# Depth limit of a masked dielectric etch that slows with aspect ratio

A round hole of diameter $d$ is etched straight down into a dielectric through a hard mask with an opening of the same diameter. I write $L$ for the depth of the hole in the dielectric, $h$ for the mask thickness still present, and $H$ for the value of $h$ at time $t=0$, when the dielectric is first exposed and $L=0$. The aspect ratio is counted from the top of the dielectric, $A=L/d$, in Problems 1 to 4. Problem 5 changes that convention and says so.

Premises for the whole chain:

- The walls stay vertical and $d$ stays constant, in the mask and in the dielectric.
- The mask top stays flat and recedes at a constant rate $R_m$.
- The dielectric is thicker than any depth computed here, so the etch does not reach a stop layer.
- The plasma is steady.

## Problem 1. A rate law from a flux balance

*Reactive neutrals arrive at the top plane of the dielectric with flux $J$. They collide with the walls and not with each other. The side walls re-emit them diffusely without loss. The bottom consumes each arriving neutral with probability $s$ and re-emits the rest diffusely. The etch rate is proportional to the number of neutrals consumed per unit area and time. Neutrals that leave upward through the top plane do not return. Find the etch rate as a function of $A$.*

**Solution.** Let $K$ be the probability that a neutral entering one end of the hole with a cosine distribution leaves through the other end. The two ends have equal area, so by reciprocity $K$ is the same in both directions.

The flux $J_b$ that strikes the bottom has two parts. One part comes from above for the first time, and it is $KJ$. The other part was re-emitted by the bottom, failed to escape, and came back. A fraction $1-s$ is re-emitted and a fraction $1-K$ of that returns, so

$$J_b = KJ+(1-s)(1-K)J_b .$$

I solve for $J_b$:

$$J_b=\frac{KJ}{1-(1-s)(1-K)}=\frac{KJ}{K+s-sK}.$$

At $A=0$ every neutral reaches the bottom, so $K=1$ and $J_b=J$. The consumed flux is $sJ_b$, and with constant $s$ the rate relative to its value $R_0$ at $A=0$ is

$$\frac{R}{R_0}=\frac{K}{K+s-sK}=\frac{1}{1+s\left(1/K-1\right)} .$$

For the transmission I take the model form $K=1/(1+\kappa A)$ with a constant $\kappa>0$. Then $1/K-1=\kappa A$, and

$$R=\frac{R_0}{1+A/A_c}=\frac{R_0}{1+L/(dA_c)},\qquad A_c=\frac{1}{s\kappa}.$$

The number $A_c$ is the aspect ratio at which the rate has fallen to $R_0/2$. A larger consumption probability $s$ gives a smaller $A_c$, hence an earlier slowdown.

The product $dA_c$ is a length, and I call it $a$:

$$a=dA_c,\qquad \frac{dL}{dt}=\frac{R_0}{1+L/a}.$$

The later problems use this rate law and not the mechanism behind it. They therefore hold for any mechanism that leads to the same law.

## Problem 2. Time needed to reach a depth

*Find the time $t$ at which the hole has depth $L$, and invert the relation to get $L(t)$.*

**Solution.** The rate depends on $L$ alone, so I separate the variables. Each layer of thickness $dL'$ at depth $L'$ costs the time

$$dt=\frac{1+L'/a}{R_0}\,dL' .$$

I add up the layers from the top to depth $L$:

$$t=\frac{1}{R_0}\int_0^L\left(1+\frac{L'}{a}\right)dL'=\frac{1}{R_0}\left(L+\frac{L^2}{2a}\right).$$

The first term is the time without slowdown. The second term is the delay, and it grows as the square of the depth. At $L=2a$ the two terms are equal, so a hole of aspect ratio $2A_c$ takes twice the time it would take at the constant rate $R_0$.

To invert, I multiply by $2aR_0$ and complete the square:

$$L^2+2aL=2aR_0t\quad\Rightarrow\quad (L+a)^2=a^2+2aR_0t .$$

Since $L+a>0$, the positive root applies:

$$L(t)=a\left(\sqrt{1+\frac{2R_0t}{a}}-1\right).$$

At $t=0$ this gives $L=0$, as required. Differentiation gives

$$\frac{dL}{dt}=\frac{R_0}{\sqrt{1+2R_0t/a}}=\frac{R_0}{1+L/a},$$

which returns the rate law.

## Problem 3. The mask as a clock

*The etch must stop when the mask is used up. Find the greatest depth that a mask of thickness $H$ permits. Then find the depth if a thickness $h_r$ of mask must remain at the end.*

**Solution.** The mask thickness falls linearly,

$$h(t)=H-R_mt,$$

and it reaches zero at

$$t_m=\frac{H}{R_m}.$$

The depth increases with time throughout, so the greatest permitted depth is the depth at $t_m$. I set the time of Problem 2 equal to $t_m$:

$$L+\frac{L^2}{2a}=\frac{R_0}{R_m}H .$$

The ratio of the starting rates is the selectivity at zero depth, and I write $S=R_0/R_m$. The positive solution, with $a=dA_c$ put back, is

$$\boxed{L=dA_c\left(\sqrt{1+\frac{2R_0H}{R_m\,dA_c}}-1\right)}$$

This is the depth limit. The two rates enter through their ratio $S$, so multiplying both by one common factor changes the duration of the etch and leaves the depth limit as it was.

If a thickness $h_r<H$ must remain, the etch stops at $(H-h_r)/R_m$. The same steps then apply with $H-h_r$ in place of $H$:

$$L_r=a\left(\sqrt{1+\frac{2S(H-h_r)}{a}}-1\right).$$

The balance before the box also solves the design question. The mask thickness that a wanted depth $L$ requires is

$$H=\frac{L}{S}\left(1+\frac{L}{2a}\right).$$

## Problem 4. What more mask or a wider hole buys

*Find the limits of the result for thin and thick masks. Find the extra depth per extra mask thickness. Find how the depth limit responds to small relative changes of $H$ and of $d$, with $R_0$, $R_m$ and $A_c$ held fixed.*

**Solution.** I define the dimensionless load $g=SH/a$, so that $L/a=\sqrt{1+2g}-1$. Multiplying numerator and denominator by $\sqrt{1+2g}+1$ gives a second form of the same result:

$$L=\frac{2SH}{1+\sqrt{1+2g}} .$$

For $g\to0$ the denominator tends to 2, and $L/(SH)\to1$. This is the rule "selectivity times mask thickness". For every $g>0$ the denominator exceeds 2, so that rule overstates the depth.

For $g\to\infty$ I use the first form:

$$\frac{L}{\sqrt{2aSH}}=\frac{\sqrt{1+2g}-1}{\sqrt{2g}}\to1 .$$

In this limit the depth grows as the square root of the mask thickness.

Next I differentiate the balance $L+L^2/(2a)=SH$ with respect to $H$ at fixed $a$:

$$\left(1+\frac{L}{a}\right)\frac{\partial L}{\partial H}=S\quad\Rightarrow\quad\frac{\partial L}{\partial H}=\frac{S}{1+L/a}.$$

The right side is the dielectric rate at depth $L$ divided by $R_m$. Extra mask is therefore paid back at the selectivity that holds at the bottom of the finished hole. The average over the whole etch is larger:

$$\frac{L}{H}=\frac{S}{1+L/(2a)} .$$

The ratio of these two expressions is the relative response to mask thickness:

$$p_H=\frac{H}{L}\frac{\partial L}{\partial H}=\frac{1+L/(2a)}{1+L/a}=\frac{2a+L}{2(a+L)} .$$

It lies between $1/2$ and 1 for every $L>0$. Integrating $d\ln L=p_H\,d\ln H$ from $H$ to $2H$ shows that doubling the mask multiplies the depth limit by a factor between $\sqrt2$ and 2.

For the diameter I differentiate the same balance with respect to $a$ at fixed $H$:

$$\left(1+\frac{L}{a}\right)\frac{\partial L}{\partial a}-\frac{L^2}{2a^2}=0 .$$

With $A_c$ fixed, $a$ is proportional to $d$, so relative changes of $a$ and $d$ are equal:

$$p_d=\frac{d}{L}\frac{\partial L}{\partial d}=\frac{a}{L}\frac{\partial L}{\partial a}=\frac{L}{2(a+L)} .$$

This lies between 0 and $1/2$. A wider hole gives a deeper limit, but the depth grows more slowly than the diameter, so the aspect ratio $L/d$ at the limit falls as $d$ grows.

The two responses add to one. This follows from the form of the result: if $H$ and $d$ are both multiplied by the same factor, $g$ stays the same and $L$ is multiplied by that factor.

## Problem 5. Counting the mask channel as part of the hole

*Suppose now that the mask opening restricts the supply just as the hole below it does. The rate is then governed by $(L+h)/d$, with $R_0$ the rate at $L+h=0$. Find the equation for the new depth limit $L_*$, and show that $L_*<L$ for equal $R_0$, $R_m$, $A_c$, $d$ and $H$.*

**Solution.** The two rates are now

$$\frac{dL}{dt}=\frac{R_0}{1+(L+h)/a},\qquad \frac{dh}{dt}=-R_m .$$

I divide the second by the first and use the depth as the running variable:

$$\frac{dh}{dL}=-\frac1S\left(1+\frac{L+h}{a}\right).$$

This equation is linear in $h$. I try the particular solution $h=\alpha+\beta L$. The terms proportional to $L$ require $\beta=-1$, and the constant terms then give $\alpha=a(S-1)$. The homogeneous solution is proportional to $e^{-L/(aS)}$. With $h=H$ at $L=0$,

$$h(L)=a(S-1)-L+\left[H-a(S-1)\right]e^{-L/(aS)} .$$

The limit is the depth at which $h=0$:

$$L_*=a(S-1)+\left[H-a(S-1)\right]e^{-L_*/(aS)} .$$

As long as $h\ge0$, the slope $dh/dL$ is at most $-1/S$. The mask thickness therefore decreases steadily with depth and reaches zero at one positive depth.

For the comparison I look at the slope under the earlier convention, which is $-(1+L/a)/S$. While mask remains, the new slope is more negative by $h/(aS)$. Both curves start at $H$, so at each depth up to $L_*$ (apart from the start) the new curve lies below the earlier one. At $L_*$ the earlier convention still has mask left, and hence $L_*<L$.

## Problem 6. A tungsten-doped carbon mask with narrow holes

*A tungsten-doped carbon mask is 1000 nm thick and has holes of diameter 80 nm. Find the depth limit in the dielectric, the course of the etch, and the effect of the choices made in Problems 3 to 5.*

**Solution.** I treat mask and dielectric as a model pair with three assumed parameters:

- assumed dielectric rate at zero aspect ratio, $R_0=$ 5 nm/s
- assumed mask loss rate, $R_m=$ 0.5 nm/s
- assumed aspect ratio for half rate, $A_c=$ 40

All depths below are results of this model. The aspect ratio is again counted from the top of the dielectric until I state otherwise.

**Depth limit.** The slowdown length is $a=dA_c=$ 3.20 µm and the starting selectivity is $S=$ 10. The load is $g=SH/a=$ 3.12. The boxed result gives

$$L=a\left(\sqrt{1+2g}-1\right),$$

which is **5.42 µm**, or an aspect ratio of 67.7. The rule "selectivity times mask thickness" would give 10 µm. The mask lasts $t_m=$ 2000 s.

**Course of the etch.** I put equal fractions of $t_m$ into $L(t)$ from Problem 2 and take the rate from the rate law:

| Mask consumed | Depth (µm) | Dielectric rate (nm/s) |
|---|---|---|
| 1/4 | 1.92 | 3.12 |
| 1/2 | 3.30 | 2.46 |
| 3/4 | 4.43 | 2.10 |
| all | 5.42 | 1.86 |

The first half of the mask produces 60.9 percent of the final depth. The average selectivity is $L/H=$ 5.42, while the selectivity at the bottom of the finished hole is 3.71.

**More mask.** Doubling the mask thickness at the same diameter raises the limit to 8.56 µm. The factor is 1.58, between $\sqrt2$ and 2 as Problem 4 requires. For a wanted depth of 8 µm, the design formula of Problem 3 asks for a mask of 1.80 µm.

The plot below shows the depth limit $L$ and the rule "selectivity times mask thickness" against $H$, with $d=$ 80 nm, $S=$ 10 and $A_c=$ 40 held fixed. The two agree for a thin mask, but the depth limit then bends away below the straight line, so each further nanometre of mask buys less depth.

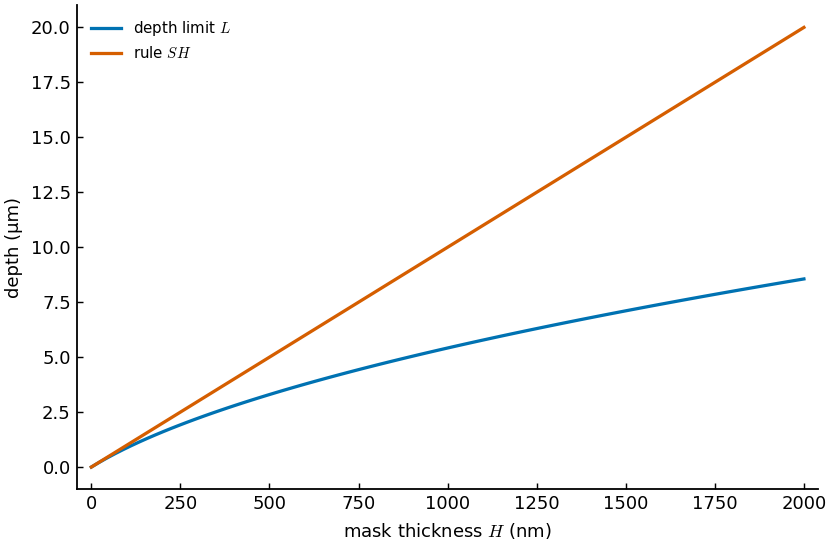

**A reserve.** If 200 nm of mask must remain at the end, the permitted depth is $L_r=$ 4.64 µm.

**Small changes.** The relative responses are $p_H=$ 0.686 and $p_d=$ 0.314. To first order, a hole that is one percent narrower has a depth limit that is 0.314 percent lower, and a mask that is one percent thinner lowers the limit by 0.686 percent.

**Mask channel counted.** I now change to the convention of Problem 5 and keep the three assumed parameters. The equation for $L_*$ gives 5.08 µm. This is 6.15 percent below the limit found with the aspect ratio counted from the dielectric top. The duration $t_m$ is the same in both cases, because the mask loss rate is the same. The difference comes from the lower dielectric rate while the mask channel is still present.